# The 18- and 16-electron rules from orbital counting

## Premises

A metal atom at the origin is surrounded by $N$ identical ligands in the directions of the unit vectors $\mathbf n_j=(x_j,y_j,z_j)$. The derivation uses four premises.

1. The basis consists of nine real metal valence orbitals (one $s$, three $p$, five $d$) and one $\sigma$ orbital on each ligand. It is taken to be orthonormal.
2. The electrons move independently under a spin-free Hamiltonian. They fill its levels from the bottom, two to each spatial orbital.
3. The ligand orbitals have a common energy, chosen as zero, and no matrix elements with one another. The metal block is diagonal, with $0<\varepsilon_d<\varepsilon_s<\varepsilon_p$.
4. The coupling has the angular overlap form. In each metal shell $l$, a ligand orbital couples to the one orbital that is axially symmetric about its bond. The matrix element $h_l$ is nonzero and the same for all ligands.

With the metal orbitals listed first, the Hamiltonian is

$$
H=\begin{pmatrix}A&V\\ V^{\mathsf T}&0\end{pmatrix},\tag{1}
$$

where $A$ is the diagonal $9\times9$ matrix of metal energies and $V$ is a $9\times N$ matrix. Expanding the axially symmetric orbital of each bond in orbitals on fixed axes gives $V_{\alpha j}=h_l\,f_\alpha(\mathbf n_j)$ for metal orbital $\alpha$, with these angular factors:

| Shell | Orbitals | Factors $f_\alpha$ |
|---|---|---|
| $s$ | $s$ | $1$ |
| $p$ | $p_x,\ p_y,\ p_z$ | $x,\ y,\ z$ |
| $d$ | $d_{z^2},\ d_{x^2-y^2}$ | $\tfrac12(3z^2-1),\ \tfrac{\sqrt3}{2}(x^2-y^2)$ |
| $d$ | $d_{xy},\ d_{xz},\ d_{yz}$ | $\sqrt3\,xy,\ \sqrt3\,xz,\ \sqrt3\,yz$ |

The aim is to find the electron number $N_e$ that fills the bonding and nonbonding levels, and to establish a gap above them.

## Pairing metal and ligand orbitals

Let $r\le\min(9,N)$ be the rank of $V$. The singular value decomposition supplies orthonormal metal combinations $c_1,\dots,c_9$ and orthonormal ligand combinations $b_1,\dots,b_N$ such that

$$
Vb_k=\sigma_kc_k,\qquad V^{\mathsf T}c_k=\sigma_kb_k\qquad(k\le r),\tag{2}
$$

with $\sigma_1\ge\dots\ge\sigma_r>0$. The remaining $9-r$ metal combinations obey $V^{\mathsf T}c=0$. The remaining $N-r$ ligand combinations obey $Vb=0$ and will be called *unmatched*. By Eq. (1), an unmatched combination is an eigenvector of $H$ with energy zero and no metal amplitude.

Consider first the auxiliary Hamiltonian $H_0(\varepsilon)$, in which all nine metal orbitals have the same energy $\varepsilon>0$. Its metal block is unchanged by the transformation to the $c_k$. By Eq. (2), $H_0$ then separates into uncoupled orbitals and $r$ two-level problems, one for each pair $(c_k,b_k)$:

$$
\det\begin{pmatrix}\varepsilon-E&\sigma_k\\ \sigma_k&-E\end{pmatrix}=E(E-\varepsilon)-\sigma_k^2=0 .
$$

The roots are $E_\pm(\varepsilon,\sigma_k)$, where

$$
E_\pm(\varepsilon,\sigma)=\frac{\varepsilon}{2}\pm\sqrt{\frac{\varepsilon^2}{4}+\sigma^2}.\tag{3}
$$

For $\sigma>0$ the square root exceeds $\varepsilon/2$, so $E_-<0$ and $E_+>\varepsilon$. In ascending order, the spectrum of $H_0$ consists of

- $r$ bonding levels below zero,
- $N-r$ nonbonding ligand levels at zero,
- $9-r$ nonbonding metal levels at $\varepsilon$,
- $r$ antibonding levels above $\varepsilon$.

The first three groups contain $r+(N-r)+(9-r)=9+(N-r)$ orbitals. If every ligand combination is matched, $r=N$, there are $N$ bonding and $9-N$ nonbonding orbitals, and they hold 18 electrons. The coordination number cancels because each matched ligand combination adds one bonding level and removes one nonbonding metal level.

## What symmetry says about the rank

The Hamiltonian commutes with the operations of the point group of the complex. By Schur's lemma, $V$ has no elements between different symmetry species (irreducible representations). Let a species $\Gamma$ of dimension $g_\Gamma$ occur $m_\Gamma$ times among the metal orbitals and $n_\Gamma$ times among the ligand combinations. Its part of $V$ consists of $g_\Gamma$ copies of an $m_\Gamma\times n_\Gamma$ block $V_\Gamma$. The rank of that block cannot exceed $\min(m_\Gamma,n_\Gamma)$, so

$$
N-r=\sum_\Gamma g_\Gamma\,(n_\Gamma-\operatorname{rank}V_\Gamma)\ \ge\ \sum_\Gamma g_\Gamma\max(0,\,n_\Gamma-m_\Gamma).\tag{4}
$$

Equality holds when every block has maximal rank. Complete matching therefore requires that each ligand species occur among the $s$, $p$ and $d$ orbitals at least as often as among the ligands.

This requirement is necessary but not sufficient. Place six ligands at irregular angles in the $xy$ plane, so that the point group is $C_s$. All six ligand orbitals belong to $a'$, as do the six metal orbitals $s$, $p_x$, $p_y$, $d_{z^2}$, $d_{x^2-y^2}$ and $d_{xy}$. At $z=0$, however, the factors of $s$ and $d_{z^2}$ are the constants $1$ and $-\tfrac12$. Two of the six nonzero rows of $V$ are proportional, and $r\le5$. The count must thus be based on the rank itself.

## Unequal metal energies and unused p orbitals

We now return to the energies of premise 3. A $p$ orbital directed along a unit vector $\mathbf e$ couples to ligand $j$ with the element $h_p\,\mathbf e\cdot\mathbf n_j$. It is *unused* if this vanishes for every $j$, that is, if $\mathbf e$ is perpendicular to all the bonds. The number of independent unused $p$ orbitals is

$$
u=3-\dim\operatorname{span}\{\mathbf n_1,\dots,\mathbf n_N\}.\tag{5}
$$

Hence $u=2$ for a linear complex, $u=1$ for a nonlinear complex with the metal and all ligands in one plane, and $u=0$ otherwise.

Each unused $p$ orbital is an eigenvector of $H$ with energy $\varepsilon_p$. Set these orbitals aside, and denote the remaining Hamiltonian by $H'$ and its eigenvalues by $E_1\le E_2\le\dots$. Their removal deletes zero rows from $V$ and leaves $r$ and the $\sigma_k$ unchanged. The remaining metal combinations with $V^{\mathsf T}c=0$ form a space $K$ of dimension $9-u-r$. The number of levels of $H'$ that lie below its top $r$ levels is

$$
L=N+9-u-r .
$$

We locate the levels with the Courant–Fischer min–max theorem in two forms. First, adding a positive semidefinite matrix to a symmetric matrix lowers none of its ordered eigenvalues. Second, the $L$th eigenvalue does not exceed the largest expectation value in any subspace of dimension $L$.

**Bonding and antibonding levels.** Let $H_0'(\varepsilon)$ be the auxiliary Hamiltonian in the reduced basis. Every metal energy lies between $\varepsilon_d$ and $\varepsilon_p$, so both $H'-H_0'(\varepsilon_d)$ and $H_0'(\varepsilon_p)-H'$ are positive semidefinite. Each $E_k$ therefore lies between the $k$th levels of two spectra already known from Eq. (3). The highest bonding level and the lowest antibonding level of those spectra belong to the smallest coupling $\sigma_r$, which gives

$$
\begin{aligned}
E_k&\le E_-(\varepsilon_p,\sigma_r)<0 && (k\le r),\\
E_k&=0 && (r<k\le N),\\
E_k&\ge\varepsilon_d && (N<k\le L),\\
E_k&\ge E_+(\varepsilon_d,\sigma_r) && (k>L).
\end{aligned}\tag{6}
$$

**Nonbonding metal levels.** Let $a$ be the largest value of $c^{\mathsf T}Ac$ for normalized $c$ in $K$, with $a=0$ if $K$ has dimension zero. The space $K$ and the $N$ ligand orbitals together span a subspace of dimension $L$. A normalized vector in it, with metal part $c$ and ligand part $b$, has the energy

$$
c^{\mathsf T}Ac+2\,(V^{\mathsf T}c)^{\mathsf T}b=c^{\mathsf T}Ac\le a .
$$

The second form of the theorem then gives

$$
E_L\le a .\tag{7}
$$

**The gap.** A metal combination with mean energy $\varepsilon_p$ must be a pure $p$ orbital. A pure $p$ orbital with $V^{\mathsf T}c=0$ is unused and has been removed. Thus $a<\varepsilon_p$, and the unused $p$ orbitals lie above $E_L$.

By Eqs. (6) and (7), the antibonding levels also lie above $E_L$ if $a<E_+(\varepsilon_d,\sigma_r)$. Since $E_+$ is the positive root of $E(E-\varepsilon_d)=\sigma_r^2$, the other root is negative and $a\ge0$, this condition is equivalent to

$$
\sigma_r^2>a\,(a-\varepsilon_d).\tag{8}
$$

If $K$ has dimension zero or consists of pure $d$ orbitals, the right side vanishes and the condition holds at any coupling strength. In the other cases it holds for sufficiently strong coupling, because multiplying all $h_l$ by a common factor scales $\sigma_r$ and leaves $K$ and $a$ unchanged.

## The counting rule

Under premises 1–4 and the sufficient condition (8), a gap separates the lowest $L$ levels of $H$ from the antibonding levels and the unused $p$ orbitals. Filling the levels below this gap gives a closed shell of

$$
\boxed{N_e=2L=18+2(N-r)-2u}\tag{9}
$$

electrons. With all ligand combinations matched, the count is 18 for a three-dimensional arrangement of bonds, 16 for a planar one and 14 for a linear one. The reduction by $2u$ expresses the choice to fill up to this gap and leave the unused orbitals at $\varepsilon_p$ empty.

Each unmatched ligand combination raises the count by 2. The increase is formal, since the added pair occupies an orbital with no metal amplitude. If two electrons are assigned to each ligand by convention, the number of valence electrons formally left on the metal is

$$
n=N_e-2N=2(9-r-u).\tag{10}
$$

## The rank for particular geometries

By Eq. (2), the $\sigma_k^2$ are the nonzero eigenvalues of $G=V^{\mathsf T}V$. The addition theorem for spherical harmonics sums the products of angular factors in each shell to a Legendre polynomial:

$$
G_{jk}=h_s^2+h_p^2\cos\gamma_{jk}+h_d^2\,P_2(\cos\gamma_{jk}),\tag{11}
$$

where $\cos\gamma_{jk}=\mathbf n_j\cdot\mathbf n_k$ and $P_2(t)=\tfrac12(3t^2-1)$.

For a square with ligands on the $x$ and $y$ axes, the diagonal element is $h_s^2+h_p^2+h_d^2$. The element between neighbours is $h_s^2-\tfrac12h_d^2$, and that between opposite ligands is $h_s^2-h_p^2+h_d^2$. The patterns $(1,1,1,1)$, $(1,0,-1,0)$ and $(1,-1,1,-1)$ are eigenvectors, with eigenvalues $4h_s^2+h_d^2$, $2h_p^2$ and $3h_d^2$. The second has the degenerate partner $(0,1,0,-1)$. All four eigenvalues are positive, so $r=4$.

Applying Eq. (11) in the same way to the symmetry-adapted combinations of other geometries gives the following table. Species $e$ are doubly and species $t$ triply degenerate.

| Geometry | Eigenvalues of $G$ | $N$ | $r$ | $u$ | $N_e$ | $n$ |
|---|---|---|---|---|---|---|
| Linear | $\sigma_g^+$: $2h_s^2+2h_d^2$; $\sigma_u^+$: $2h_p^2$ | 2 | 2 | 2 | 14 | 10 |
| Trigonal planar | $a_1'$: $3h_s^2+\tfrac34h_d^2$; $e'$: $\tfrac32h_p^2+\tfrac98h_d^2$ | 3 | 3 | 1 | 16 | 10 |
| Square planar | $a_{1g}$: $4h_s^2+h_d^2$; $e_u$: $2h_p^2$; $b_{1g}$: $3h_d^2$ | 4 | 4 | 1 | 16 | 8 |
| Tetrahedral | $a_1$: $4h_s^2$; $t_2$: $\tfrac43(h_p^2+h_d^2)$ | 4 | 4 | 0 | 18 | 10 |
| Octahedral | $a_{1g}$: $6h_s^2$; $t_{1u}$: $2h_p^2$; $e_g$: $3h_d^2$ | 6 | 6 | 0 | 18 | 6 |
| Cubic | $a_{1g}$: $8h_s^2$; $t_{1u}$: $\tfrac83h_p^2$; $t_{2g}$: $\tfrac83h_d^2$; $a_{2u}$: $0$ | 8 | 7 | 0 | 20 | 4 |

In the square, $p_z$ is unused. The space $K$ is spanned by $d_{xy}$, $d_{xz}$, $d_{yz}$ and the hybrid $h_d\,s+2h_s\,d_{z^2}$, whose two couplings to each ligand cancel. The hybrid sets the value to be used in condition (8):

$$
a=\varepsilon_d+(\varepsilon_s-\varepsilon_d)\frac{h_d^2}{4h_s^2+h_d^2}.
$$

In the cube, the $a_{2u}$ combination has coefficients proportional to $x_jy_jz_j$. No $s$, $p$ or $d$ orbital belongs to this species, so the combination is unmatched and the count rises to 20.

## Numerical illustration: a model of $\mathrm{ReH_9^{2-}}$

The ion has 18 valence electrons: seven from rhenium, nine from the hydrogen atoms and two from the charge. The basis is Re $5d$, $6s$, $6p$ and nine H $1s$ orbitals.

Assume a tricapped trigonal prism of symmetry $D_{3h}$. Six prism ligands have polar angles $\theta$ and $\pi-\theta$ and azimuths $\phi=0,\ 2\pi/3,\ 4\pi/3$. Three caps lie in the equatorial plane at $\phi=\pi/3,\ \pi,\ 5\pi/3$. The prism orbitals span $a_1'+a_2''+e'+e''$ and the caps span $a_1'+e'$.

The metal orbitals span the same species with the same multiplicities. Both $s$ and $d_{z^2}$ belong to $a_1'$, and $p_z$ belongs to $a_2''$. The pairs $(p_x,p_y)$ and $(d_{x^2-y^2},d_{xy})$ belong to $e'$, and $(d_{xz},d_{yz})$ belongs to $e''$.

To find the rank, take normalized ligand combinations with the following coefficients, one partner being listed for each degenerate species:

- $a_1'$: $1/\sqrt6$ on the prism, or $1/\sqrt3$ on the caps;
- $e'$: $\cos\phi_j/\sqrt3$ on the prism, or $\sqrt{2/3}\,\cos\phi_j$ on the caps;
- $a_2''$: $\operatorname{sgn}(z_j)/\sqrt6$ on the prism;
- $e''$: $\operatorname{sgn}(z_j)\cos\phi_j/\sqrt3$ on the prism.

Sum the angular factors with these coefficients, using $\cos2\phi_j=\cos\phi_j$ on the prism and $\cos2\phi_j=-\cos\phi_j$ on the caps. With columns ordered (prism, caps) and rows $(s,d_{z^2})$ and $(p_x,d_{x^2-y^2})$ respectively,

$$
V_{a_1'}=\begin{pmatrix}\sqrt6\,h_s&\sqrt3\,h_s\\ \sqrt6\,h_dP_2(\cos\theta)&-\tfrac{\sqrt3}{2}h_d\end{pmatrix},\qquad
V_{e'}=\begin{pmatrix}\sqrt3\,h_p\sin\theta&\sqrt{\tfrac32}\,h_p\\ \tfrac32h_d\sin^2\theta&-\tfrac{3}{2\sqrt2}h_d\end{pmatrix}.
$$

The other two blocks are the numbers $V_{a_2''}=\sqrt6\,h_p\cos\theta$ and $V_{e''}=3h_d\sin\theta\cos\theta$. The determinants are

$$
\det V_{a_1'}=-\frac{9}{\sqrt2}\,h_sh_d\cos^2\theta,\qquad
\det V_{e'}=-\left(\tfrac32\right)^{3/2}h_ph_d\sin\theta\,(1+\sin\theta).
$$

All four blocks are nonsingular for $0<\theta<\pi/2$, so $r=N=9$. The bonds span three dimensions, so $u=0$. The space $K$ has dimension zero, condition (8) holds, and Eq. (9) gives $N_e=18$.

For the level energies, take these assumed model parameters: $\theta$ = 40°; $\varepsilon_d$ = 2 eV, $\varepsilon_s$ = 4 eV, $\varepsilon_p$ = 7 eV; and $h_s$ = −2.5 eV, $h_p$ = −2 eV, $h_d$ = −3 eV. Equation (3) gives the $a_2''$ and $e''$ levels. The $a_1'$ and $e'$ levels are the eigenvalues of $4\times4$ matrices of the form (1).

| Species | Bonding levels (eV) | Antibonding levels (eV) | Electrons in bonding levels |
|---|---|---|---|
| $a_1'$ | -5.83, -2.82 | 4.86, 9.80 | 4 |
| $e'$ | -2.91, -1.17 | 4.74, 8.35 | 8 |
| $a_2''$ | -1.63 | 8.63 | 2 |
| $e''$ | -3.54 | 5.54 | 4 |

The smallest singular value of $V$ is $\sigma_9$ = 2.90 eV. Equation (6) therefore places the ninth level at or below -1.04 eV and the tenth at or above 4.06 eV. The calculated levels, both of species $e'$, lie at -1.17 eV and 4.74 eV and satisfy these bounds. In this model the 18 electrons of $\mathrm{ReH_9^{2-}}$ fill nine bonding orbitals, the metal formally keeps no valence electrons ($n=0$), and a gap of 5.91 eV separates the closed shell from the first empty level.

The gap between the highest filled level $E_9$ and the lowest empty level $E_{10}$ is widest at intermediate prism angles and narrows toward $\varepsilon_d$ = 2 eV as $\theta$ approaches $0$ or $\pi/2$, where $\sigma_9$ tends to zero. The plot shows both levels against $\theta$, together with the bounds $E_-(\varepsilon_p,\sigma_9)$ and $E_+(\varepsilon_d,\sigma_9)$ of Eq. (6), with the metal energies and the couplings $h_l$ held at the values above. Neither level enters the region between the bounds, so the 18-electron shell stays closed throughout the range.

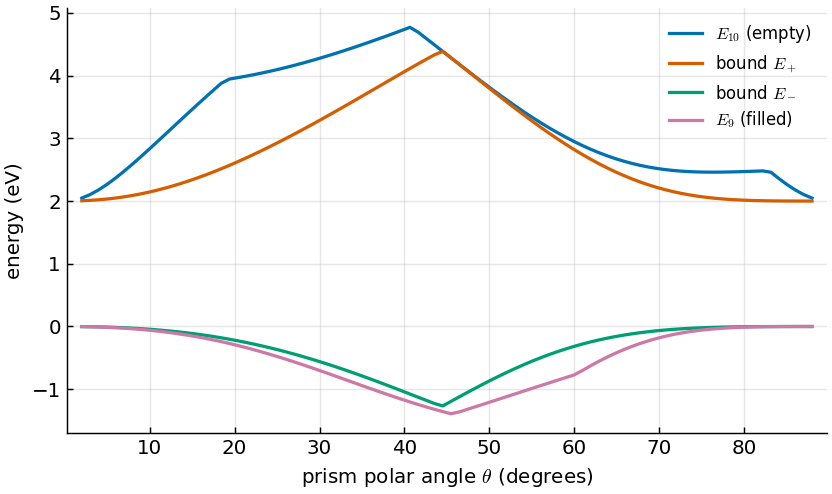

